# How much discharge robustness can a matched input have?

**Lecturer:** A lossless matching network joins a resistive source to an amplifier input, modelled as a resistance $R$ in parallel with a capacitance $C$. Let $\Gamma$ be the amplitude reflection coefficient at the source, $B$ the bandwidth in hertz, and $G<1$ the largest $|\Gamma|$ allowed in the band. Write $\Lambda=\ln(1/G)$. The Bode–Fano theorem for this load states

$$\int_0^\infty \ln\frac{1}{|\Gamma|}\,d\omega\le\frac{\pi}{RC}.$$

**Student:** Why trust the factor $\pi$?

**Lecturer:** Test it without a network. Connect a source of resistance $R$ directly and set $x=\omega RC$. Then $|\Gamma|=x/\sqrt{4+x^2}$, and

$$\int_0^\infty\tfrac12\ln\!\left(1+\frac{4}{x^2}\right)dx=\pi .$$

This connection meets the bound with equality. For a general lossless network the integrand is non-negative, because a passive load gives $|\Gamma|\le1$. The band alone contributes at least $2\pi B\Lambda$, so

$$C\le C_t=\frac{1}{2RB\Lambda}.$$

## From capacitance to voltage

**Student:** That is a limit on farads. Where does the discharge enter?

**Lecturer:** Split $C=C_0+C_p$, with $C_0$ from the amplifier and $C_p$ from the protection clamp. The clamp fails above a peak current $sC_p$. When conducting, it drops a voltage $V_h$ plus the current times an on-resistance $\tau/C_p$, where $\tau$ is independent of clamp size. The human-body model is a source charged to $V$ behind $R_H$ = 1500 Ω. Assume that it still holds $V$ at the current peak, that the whole current passes through the clamp, and that the amplifier tolerates the clamp voltage. Survival requires

$$\frac{V-V_h}{R_H+\tau/C_p}\le sC_p .$$

Multiplying out gives $V\le V_f+R_HsC_p$, with $V_f=V_h+s\tau$. This grows with $C_p$, so the largest permitted capacitance sets the ceiling:

$$V_{\max}=V_f+R_Hs\left(\frac{1}{2RB\Lambda}-C_0\right),\qquad C_t>C_0 .$$

With $V_f$ and $C_0$ set to zero, it becomes $V_{\max}=R_Hs/(2RB\Lambda)$.

**Student:** Could dimensional analysis have given that last form?

**Lecturer:** All but one function, if the band enters only through its width $B$, as the theorem shows. The dimensionless product $C_tRB$ can then depend only on $G$, so $C_t=g(G)/(RB)$. The failure current is $sC_t$, and $R_H$ turns it into a voltage: $V_{\max}=R_Hs\,g(G)/(RB)$. The theorem supplies $g=1/(2\Lambda)$.

## Numbers for 1 to 20 GHz

**Student:** Put in a silicon-germanium amplifier.

**Lecturer:** Take a model of one, covering 1 to 20 GHz with $G$ = 0.3. The assumed parameters are $R$ = 50 Ω, $C_0$ = 0.05 pF, $s$ = 10 A/pF, $V_h$ = 1 V and $\tau$ = 0.2 ps. Then:

- $C_t$ = 0.437 pF, leaving $C_p$ = 0.387 pF for the clamp.
- The simple form, without $V_f$ and $C_0$, gives 6.56 kV.
- The full ceiling is 5.81 kV, with $V_f$ = 3 V.

**Student:** The band spans more than four octaves. Surely the low end is what hurts?

**Lecturer:** The bound counts hertz, not octaves. With the upper edge $f_2$ fixed and a small lower edge $f_1$,

$$C_t=\frac{1}{2R\Lambda f_2}\left(1+\frac{f_1}{f_2}+\dots\right).$$

Extending the band down to zero frequency multiplies $C_t$ by 0.950. Starting at 10 GHz instead multiplies it by 1.90.

**Student:** Then why not drop the network? You said the direct connection uses the full integral.

**Lecturer:** It spends part of that integral outside the band. Its $|\Gamma|$ rises with frequency, so the upper edge sets the limit. Solving $x/\sqrt{4+x^2}=G$ at $\omega=2\pi f_2$ gives

$$C_d=\frac{G}{\pi f_2R\sqrt{1-G^2}},\qquad \frac{C_t}{C_d}=\frac{\pi f_2\sqrt{1-G^2}}{2BG\Lambda}.$$

Here $C_d$ = 0.100 pF, and the direct input reaches 0.755 kV. As $G\to0$, $G\Lambda\to0$, so the ratio of the two capacitance limits grows without bound.

Going from the direct connection to the ideal matching network raises the survivable voltage, plotted here against $G$ for the band from 1 to 20 GHz, with $R$ = 50 Ω, $C_0$ = 0.05 pF and the other model parameters also held fixed. Both curves rise as the reflection specification is relaxed, and the network's lies above throughout. At the strict end the direct input has almost no room left for a clamp, while the network still leaves some.

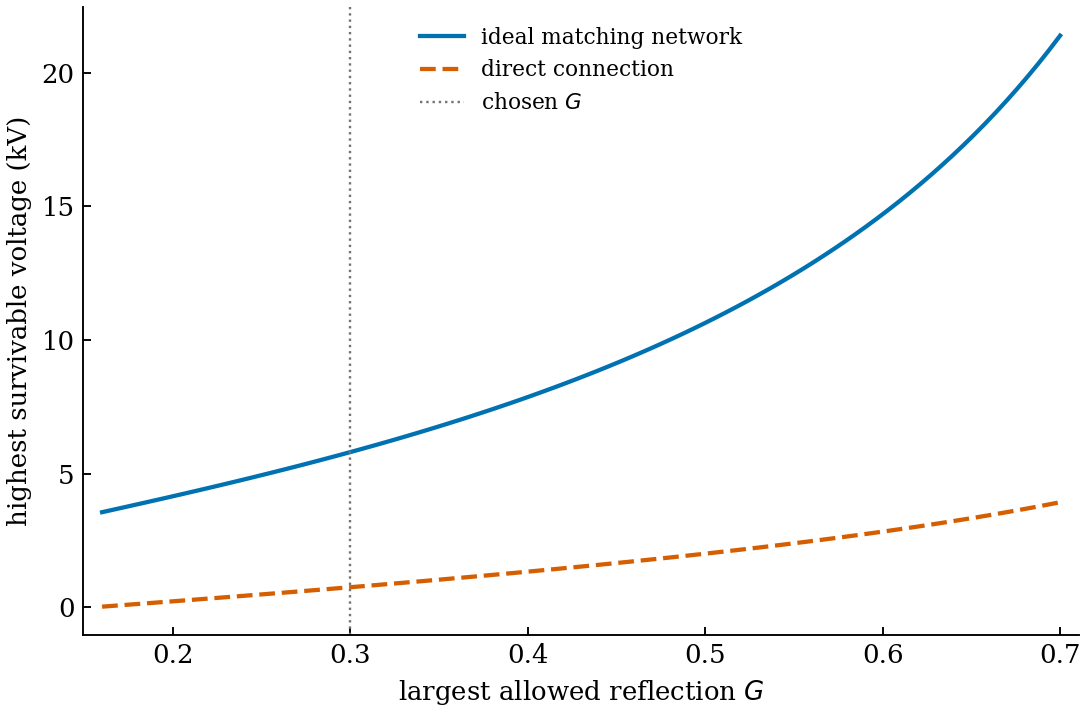

## Loose and strict matching

**Student:** What if I relax the reflection specification?

**Lecturer:** Put $\delta=1-G\ll1$. Since $\Lambda=\delta+\delta^2/2+\dots$,

$$\frac1\Lambda=\frac1\delta-\frac12+O(\delta),$$

$$V_{\max}=\frac{R_Hs}{2RB}\left(\frac1\delta-\frac12\right)+V_f-R_HsC_0+O(\delta).$$

For strict matching, $\Lambda\gg\ln2$, halve $G$. The capacitance limit is multiplied by

$$\frac{\Lambda}{\Lambda+\ln2}=1-\frac{\ln2}{\Lambda}+\dots$$

In the model the unexpanded factor is 0.635.

**Student:** Where does one behaviour turn into the other?

**Lecturer:** Use the logarithmic slope $d\ln C_t/d\ln G=1/\Lambda$. It equals one at $G=1/e$, or 0.368. Above that value a small relative change in $G$ produces a larger relative change in $C_t$; below it, a smaller one. The chosen $G$ lies below.

## Crossovers of the other parameters

**Student:** There are still many parameters. Must I treat each separately?

**Lecturer:** Two groups collect most of them:

$$u=\frac{C_0}{C_t}=2RB\Lambda C_0,\qquad v=\frac{V_f}{R_HsC_0},$$

$$V_{\max}=R_HsC_0\left(\frac1u-1+v\right).$$

For small $R$, $B$ or $\Lambda$, $u\ll1$. The leading term is $R_HsC_0/u$, and its relative correction is $-(1-v)u$. For small $C_0$, $vu=V_f/(R_HsC_t)$ stays fixed, and the ceiling tends to $R_HsC_t+V_f$. At the other end put $u=1-\eta$ with $\eta\ll1$:

$$V_{\max}=V_f+R_HsC_0(\eta+\eta^2+\dots).$$

The clamp voltage $V_f$ equals the resistor term at $u=1/(1+v)$. No room for a clamp remains at $u=1$. The model has $u$ = 0.114 and $v$ = 0.00400.

**Student:** Translate that into things I can change.

**Lecturer:** Vary one quantity at a time and hold the others:

- **Input resistance:** the terms are equal at $R$ = 435 Ω; room ends at 437 Ω.
- **Bandwidth:** they are equal at $B$ = 165 GHz; room ends at 166 GHz.
- **Reflection:** they are equal at $G$ = 2.80 × 10⁻⁵; room ends at $G=e^{-1/(2RBC_0)}$ = 2.68 × 10⁻⁵.
- **Amplifier capacitance:** they are equal at $C_0=C_t-V_f/(R_Hs)$ = 0.43695 pF; room ends at $C_0=C_t$ = 0.43715 pF.

**Student:** And a better clamp? Doubling $s$ should double the voltage.

**Lecturer:** At fixed $C_p$, write

$$V_{\max}=V_h+s(\tau+R_HC_p).$$

For small $s$ this tends to $V_h$, with a linear correction. For large $s$ it is proportional to $s$, with relative correction $V_h/[s(\tau+R_HC_p)]$. The crossover is

$$s_*=\frac{V_h}{\tau+R_HC_p},$$

or 0.00172 A/pF here. The assumed $s$ lies above it, on the proportional side.

**Student:** What about the discharge resistor and the clamp's own two parameters?

**Lecturer:** For small $R_H$ the ceiling tends to $V_f$, with correction $R_HsC_p$. For large $R_H$ it is $R_HsC_p$, with correction $V_f$. They meet at $R_H=V_f/(sC_p)$ = 0.775 Ω.

Small $V_h$ adds a shift $V_h$ to $s(\tau+R_HC_p)$; large $V_h$ dominates that sum. The crossover is $V_h$ = 5.81 kV. Likewise, small $\tau$ adds $s\tau$ to $V_h+R_HsC_p$, while large $\tau$ makes $s\tau$ dominant. That crossover is $\tau=V_h/s+R_HC_p$ = 581 ps.

**Student:** So in this model the clamp voltage can be dropped, but the amplifier capacitance costs more?

**Lecturer:** Yes. The clamp voltage $V_f$ adds 3 V to the ceiling, while $C_0$ removes $R_HsC_0$ = 750 V.